\textbf{Student:} A gas at reduced pressure slips along a fibre. Why not take the no-slip drag and multiply it by a factor that depends on the slip length alone?

\textbf{Lecturer:} Because the factor also contains the solid fraction. Let a rigid, impermeable fibre of diameter $d_f$ and radius $a=d_f/2$ lie at rest across the flow, inside a concentric cell of radius $b$. The solid fraction is $\alpha=a^2/b^2$, with $0<\alpha<1$. Let $s\ge 0$ be the slip length and $z=s/a$. The drag per unit fibre length is
\begin{equation}
F=\frac{4\pi\mu U(1+2z)}{\mathrm{Ku}+2zM},
\label{result}
\end{equation}
\begin{equation}
\mathrm{Ku}=-\tfrac12\ln\alpha-\tfrac34+\alpha-\tfrac{\alpha^2}{4},\qquad
M=-\tfrac12\ln\alpha-\tfrac14+\tfrac{\alpha^2}{4}.
\label{kum}
\end{equation}
Here $\mu$ is the viscosity and $U$ the velocity that the cell imposes along $x$.

\textbf{Student:} Which velocity is that, the one in the gaps or the one in front of the filter?

\textbf{Lecturer:} First the conditions. Polar coordinates $(r,\theta)$ have $\theta=0$ along $x$. The vorticity is $\omega=\frac1r\partial_r(ru_\theta)-\frac1r\partial_\theta u_r$. Kuwabara's cell, with slip at the fibre, requires
\begin{equation}
u_r(b)=U\cos\theta,\quad \omega(b)=0,\quad u_r(a)=0,\quad u_\theta(a)=s\,\gamma(a),
\label{bc}
\end{equation}
where $\gamma=\partial_ru_\theta-u_\theta/r+\frac1r\partial_\theta u_r$ is the shear rate. Constant density gives $\nabla\cdot(x\mathbf u)=u_x$. No gas crosses $r=a$, so the integral of $u_x$ over the gas is $\oint bU\cos^2\theta\;b\,d\theta=\pi b^2U$. Divide by the whole cell area $\pi b^2$, fibre included, and you get $U$. It is the superficial velocity: volume flow divided by filter face area.

\textbf{Student:} Why the full shear rate in the slip law? I would have written $s\,\partial_ru_\theta$.

\textbf{Lecturer:} Gas that rotates rigidly about the fibre axis has $u_\theta\propto r$. Its shear stress is zero, while $\partial_ru_\theta$ is not. The slip law used here ties the slip velocity to the shear stress $\mu\gamma$, so the term $-u_\theta/r$ has to stay.

\section*{First derivation: solve for the velocity}

\textbf{Lecturer:} For steady flow without inertia, $\nabla p=\mu\nabla^2\mathbf u$. Put $\rho=r/a$ and $\beta=b/a=\alpha^{-1/2}$. The imposed velocity has the first angular harmonic, and the circles do not mix harmonics, so I write
\begin{equation}
u_r=U\frac{g(\rho)}{\rho}\cos\theta,\qquad u_\theta=-U g'(\rho)\sin\theta .
\label{vel}
\end{equation}
This satisfies continuity. The stream function $Ua\,g\sin\theta$ obeys the biharmonic equation, whose general solution in this harmonic is
\begin{equation}
g=A\rho\ln\rho+B\rho+\frac{C}{\rho}+D\rho^3 .
\label{g}
\end{equation}

\textbf{Student:} Four constants, and four conditions. Show me that they really give your denominator.

\textbf{Lecturer:} Insert \eqref{g} into the vorticity:
\begin{equation}
\omega=-\frac Ua\Bigl(g''+\frac{g'}{\rho}-\frac{g}{\rho^2}\Bigr)\sin\theta
=-\frac{2U}{a}\Bigl(\frac{A}{\rho}+4D\rho\Bigr)\sin\theta .
\label{vort}
\end{equation}
It vanishes at $\rho=\beta$ if $D=-\alpha A/4$. Impermeability, $g(1)=0$, gives $B=-C-D$. At the fibre the slip law reads $g'(1)=z[g''(1)-g'(1)]$. With $B$ eliminated,
\begin{equation}
g'(1)=A-2(C-D),\qquad g''(1)-g'(1)=4(C+D),
\end{equation}
and therefore
\begin{equation}
C=\frac{A+2D(1-2z)}{2(1+2z)}=A\,\frac{2-\alpha+2\alpha z}{4(1+2z)} .
\label{C}
\end{equation}
The last condition is $g(\beta)=\beta$. Divided by $\beta$ it becomes
\begin{equation}
A\Bigl(-\tfrac12\ln\alpha-\tfrac14+\tfrac{\alpha}{4}\Bigr)-(1-\alpha)C=1 .
\end{equation}
Insert \eqref{C} and multiply by $(1+2z)/A$:
\begin{equation}
\frac{1+2z}{A}=(1+2z)\Bigl(-\tfrac12\ln\alpha-\tfrac14+\tfrac\alpha4\Bigr)
-\frac{(1-\alpha)(2-\alpha+2\alpha z)}{4}.
\end{equation}
The terms without $z$ add up to $\mathrm{Ku}$. The terms with $z$ are
\begin{equation}
2z\Bigl[-\tfrac12\ln\alpha-\tfrac14+\tfrac\alpha4-\tfrac{\alpha(1-\alpha)}4\Bigr]=2zM .
\end{equation}
So
\begin{equation}
A=\frac{1+2z}{\mathrm{Ku}+2zM}.
\label{A}
\end{equation}

\textbf{Student:} That is a coefficient in a velocity field. I asked for a force. With slip, the viscous normal stress at the surface need not vanish either.

\textbf{Lecturer:} It does not vanish for $z>0$, and I keep it. Since $\nabla^2\mathbf u=-\nabla\times(\nabla\times\mathbf u)$ at constant density, the radial momentum equation is $\partial_rp=-(\mu/r)\partial_\theta\omega$. With \eqref{vort}, and with pressure measured from its mean on the circle,
\begin{equation}
p=\frac{2\mu U}{a}\Bigl(-\frac{A}{\rho}+4D\rho\Bigr)\cos\theta .
\label{p}
\end{equation}
The angular equation $\frac1r\partial_\theta p=\mu\,\partial_r\omega$ holds too. At $\rho=1$ the stresses are
\begin{equation}
\begin{aligned}
\sigma_{rr}&=\frac{2\mu U}{a}\bigl[A-4D+g'(1)\bigr]\cos\theta,\\
\sigma_{r\theta}&=-\frac{\mu U}{a}\bigl[g''(1)-g'(1)\bigr]\sin\theta .
\end{aligned}
\end{equation}
The force along $x$ is
\begin{equation}
\begin{aligned}
F&=\int_0^{2\pi}(\sigma_{rr}\cos\theta-\sigma_{r\theta}\sin\theta)\,a\,d\theta\\
&=\pi\mu U\bigl[2(A-4D)+g'(1)+g''(1)\bigr].
\end{aligned}
\end{equation}
From \eqref{g} and $B+C=-D$ we have $g'(1)+g''(1)=2(A+4D)$. The constant $D$ cancels, and $F=4\pi\mu UA$. With \eqref{A} this is \eqref{result}.

\textbf{Student:} And the pressure drop? A force on one fibre is not yet a pressure difference across a filter.

\textbf{Lecturer:} Evaluate \eqref{p} on the cell boundary. Since $D=-\alpha A/4$ and $\alpha\beta=1/\beta$,
\begin{equation}
p(b)=-\frac{4\mu UA}{b}\cos\theta=-\frac{F}{\pi b^2}\,x .
\label{pb}
\end{equation}
On that circle the pressure falls linearly along $x$, with gradient $F/(\pi b^2)$. Let this gradient continue through a mat of thickness $L$, built from such cells. Then
\begin{equation}
\Delta p=\frac{FL}{\pi b^2}=\frac{4\alpha L}{\pi d_f^2}F
=\frac{16\,\mu\,\alpha\,U L}{d_f^2}\,\frac{1+2z}{\mathrm{Ku}+2zM}.
\label{dp}
\end{equation}

\section*{Second derivation: balance the work}

\textbf{Student:} One slip in those four constants would spoil everything. Can you reach the drag without them?

\textbf{Lecturer:} Yes, and without solving for the velocity. Start from the vorticity. The curl of the Stokes equation gives $\nabla^2\omega=0$. In the first harmonic, with the flow symmetric about the $x$ axis, $\omega$ is a combination of $r\sin\theta$ and $\sin\theta/r$. The condition $\omega(b)=0$ leaves one amplitude $K$:
\begin{equation}
\omega=-K\Bigl(\frac1r-\frac r{b^2}\Bigr)\sin\theta .
\label{w2}
\end{equation}
Integrating $\partial_rp=-(\mu/r)\partial_\theta\omega$ gives
\begin{equation}
p=-\mu K\Bigl(\frac1r+\frac r{b^2}\Bigr)\cos\theta .
\label{p2}
\end{equation}

\textbf{Student:} You still need a force, and that takes velocity gradients.

\textbf{Lecturer:} Not on the outer circle. Without inertia, the stress resultant is the same on $r=a$ and $r=b$. Let $\mathbf n$ be the outward normal and $\mathbf k$ the unit vector along the fibre axis, with $\mathbf k$ completing the right-handed set. The viscous traction has components
\begin{equation}
\mu n_j(\partial_ju_i+\partial_iu_j)=\mu\omega(\mathbf k\times\mathbf n)_i+2\mu n_j\partial_iu_j ,
\end{equation}
summed over $j$. For $i=x$, continuity turns the last sum into
\begin{equation}
n_j\partial_xu_j=-(n_x\partial_y-n_y\partial_x)u_y ,
\end{equation}
which is minus the derivative of $u_y$ along the circle. Its integral around the closed circle is zero. The vorticity term is zero as well, because $\omega(b)=0$. The pressure remains:
\begin{equation}
F=-\int_0^{2\pi}p(b)\cos\theta\;b\,d\theta=2\pi\mu K .
\label{F2}
\end{equation}
So $K=F/(2\pi\mu)$, and \eqref{p2} gives $p(b)=-Fx/(\pi b^2)$ again.

\textbf{Student:} Then $F$ is still unknown. Where does $U$ come in?

\textbf{Lecturer:} Through the work done at the outer circle. Multiply $\nabla p=-\mu\nabla\times(\omega\mathbf k)$ by $\mathbf u$. With $\nabla\cdot\mathbf u=0$ and $\nabla\cdot(\mathbf u\times\omega\mathbf k)=\omega^2-\mathbf u\cdot\nabla\times(\omega\mathbf k)$,
\begin{equation}
\nabla\cdot(p\mathbf u)=-\mu\omega^2+\mu\nabla\cdot(\mathbf u\times\omega\mathbf k).
\end{equation}
Integrate over the gas. The radial component of $\mathbf u\times\mathbf k$ is $u_\theta$, and the normal that leaves the gas at the fibre points towards the axis. With $u_r(a)=0$ and $\omega(b)=0$,
\begin{equation}
-\oint_{r=b}pu_r\,b\,d\theta=\mu\int\omega^2\,dS+\mu\oint_{r=a}u_\theta\,\omega\,a\,d\theta .
\label{work}
\end{equation}

\textbf{Student:} But viscous dissipation is built from the strain rate. Why may you use the squared vorticity?

\textbf{Lecturer:} I do not identify the two. Equation \eqref{work} follows from the Stokes equation by the divergence theorem, and its surface term is kept. Its left side is $FU$, by $p(b)=-Fx/(\pi b^2)$ and $u_r(b)=U\cos\theta$.

\textbf{Student:} The surface term contains $u_\theta$, which you promised not to solve for.

\textbf{Lecturer:} The slip law supplies it. At $r=a$ we have $u_r=0$, so $\omega=\gamma+(2/a)u_\theta$. Then $u_\theta=s\gamma=s[\omega-(2/a)u_\theta]$, or
\begin{equation}
u_\theta(a)=\frac{s}{1+2z}\,\omega(a).
\label{ut}
\end{equation}
Now both terms on the right of \eqref{work} follow from \eqref{w2}. The first integral is
\begin{equation}
\int\omega^2\,dS=\pi K^2\int_a^b\Bigl(\frac1r-\frac r{b^2}\Bigr)^2r\,dr .
\end{equation}
Its radial part equals
\begin{equation}
\ln\frac ba-(1-\alpha)+\frac{1-\alpha^2}{4}=\mathrm{Ku}.
\label{kuint}
\end{equation}
The surface integral is
\begin{equation}
\oint_{r=a}u_\theta\omega\,a\,d\theta=\pi K^2\,\frac{z(1-\alpha)^2}{1+2z}.
\end{equation}
With $K=F/(2\pi\mu)$ the balance becomes
\begin{equation}
FU=\frac{F^2}{4\pi\mu}\Bigl[\mathrm{Ku}+\frac{z(1-\alpha)^2}{1+2z}\Bigr].
\label{FU}
\end{equation}

\textbf{Student:} You are about to divide by $F$. What if $F=0$?

\textbf{Lecturer:} Then $K=0$ and $\omega=0$ everywhere, and \eqref{ut} gives $u_\theta(a)=0$. An irrotational flow in this harmonic has $g=B\rho+C/\rho$. The conditions $g(1)=g'(1)=0$ make it zero, which contradicts $U\neq0$. So the division is allowed:
\begin{equation}
F=\frac{4\pi\mu U}{\mathrm{Ku}+\dfrac{z(1-\alpha)^2}{1+2z}} .
\label{alt}
\end{equation}
From \eqref{kum}, $M=\mathrm{Ku}+\frac12(1-\alpha)^2$. Multiply numerator and denominator of \eqref{alt} by $1+2z$, and \eqref{result} appears.

\section*{What slip does to the resistance}

\textbf{Student:} In \eqref{result} slip raises the numerator too. How do I know that it lowers the drag?

\textbf{Lecturer:} Use \eqref{alt}. Let $F_0$ be the drag at $s=0$, with the same $\mu$, $U$ and $\alpha$. Then
\begin{equation}
\frac{F_0}{F}=1+\frac{(1-\alpha)^2}{\mathrm{Ku}}\,\frac{z}{1+2z}.
\label{ratio}
\end{equation}
By \eqref{kuint}, $\mathrm{Ku}$ is the integral of a squared function with positive weight, so it is positive. The derivative of $z/(1+2z)$ is $1/(1+2z)^2$, also positive. Every $s>0$ therefore lowers the drag. At fixed $s$ and $\alpha$, a thinner fibre has a larger $z$ and a larger fractional reduction. By \eqref{dp}, the pressure drop is reduced by the same fraction.

\textbf{Student:} So with unlimited slip the fibre would offer no resistance?

\textbf{Lecturer:} No. As $z\to\infty$, $F\to4\pi\mu U/M$. The shear stress at the fibre goes to zero, but the gas still has to part around it, and pressure and viscous normal stress still push.

The drag relative to its no-slip value, $F/F_0$, is plotted against $z=s/a$, with $\mu$, $U$ and the solid fraction $\alpha$ held fixed along each curve. Every curve falls with growing slip and levels off above zero. At the same $z$, the curve for a larger solid fraction lies lower, so the slip length alone does not set the factor.

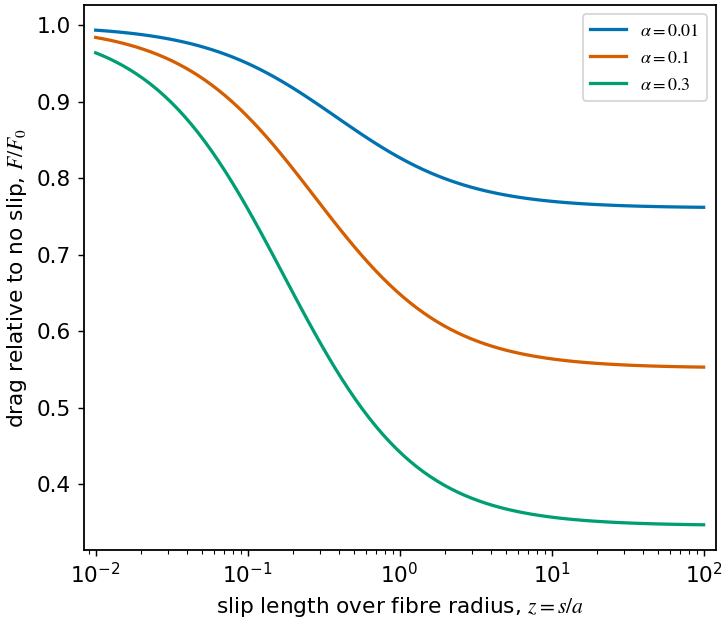

\textbf{Student:} Put in numbers for an argon line with steel fibres.

\textbf{Lecturer:} Take a model mat with $d_f=$ 2 micrometres, $\alpha=$ 0.1 and $L=$ 0.5 mm. The gas is at 300 K and 50000 Pa, and $U=$ 0.1 m/s. The atomic mass is $m=$ 39.95 amu, and the assumed viscosity is 2.2 × 10⁻⁵ Pa\,s. I define the mean free path by
\begin{equation}
\lambda=\frac{\mu}{P}\sqrt{\frac{\pi}{2}\,\frac{k_BT}{m}},
\label{lambda}
\end{equation}
with $P$ the line pressure, and set $s=c\lambda$ with an assumed slip coefficient $c=$ 1.1. The slip law for the gas has the premise $\lambda\ll a$; here $\lambda/a=$ 0.138. This gives $s=$ 152 nm and $z=$ 0.152. The pressure drop from \eqref{dp} is 742 Pa, against 882 Pa without slip: a reduction of 15.9 percent.

\textbf{Student:} You treated the density as constant and dropped inertia. Do your own numbers allow it?

\textbf{Lecturer:} The computed drop is 1.48 percent of the line pressure. The Reynolds number $\varrho Ud_f/\mu$, with the ideal-gas density $\varrho=Pm/(k_BT)$, is 0.00728.

\textbf{Student:} And a nanofibre?

\textbf{Lecturer:} Keep the gas and change the diameter to 200 nm. Then $\lambda/a=$ 1.38: the mean free path exceeds the fibre radius. The premise $\lambda\ll a$ fails, so \eqref{result} does not give the drag on this fibre. It needs a kinetic treatment of the gas.

\section*{What each route assumes}

\textbf{Student:} If both routes start from the same cell, what is independent about them?

\textbf{Lecturer:} The path from the premises to the force. The shared premises are these:
\begin{itemize}
\item steady flow of a Newtonian gas with constant density and viscosity, without inertia;
\item a straight, rigid, impermeable fibre across the flow;
\item the four conditions \eqref{bc}, with one constant $s\ge0$.
\end{itemize}

The first route assumes in addition that the velocity has the form \eqref{vel}. It uses all four conditions point by point to fix $g$, and it finds the force from the stresses at the fibre. 

The second route assumes that a flow satisfying \eqref{bc} exists, and that its vorticity has the first harmonic and the mirror symmetry in \eqref{w2}. It does not need the velocity inside the gas. It does rely on $\omega(b)=0$ at three places: in the form of $\omega$, in the force on the outer circle and in the work balance. 

\textbf{Student:} And the pressure drop?

\textbf{Lecturer:} Both routes derive the gradient on the cell boundary. Equation \eqref{dp} needs one further premise: that this gradient continues through the whole thickness $L$.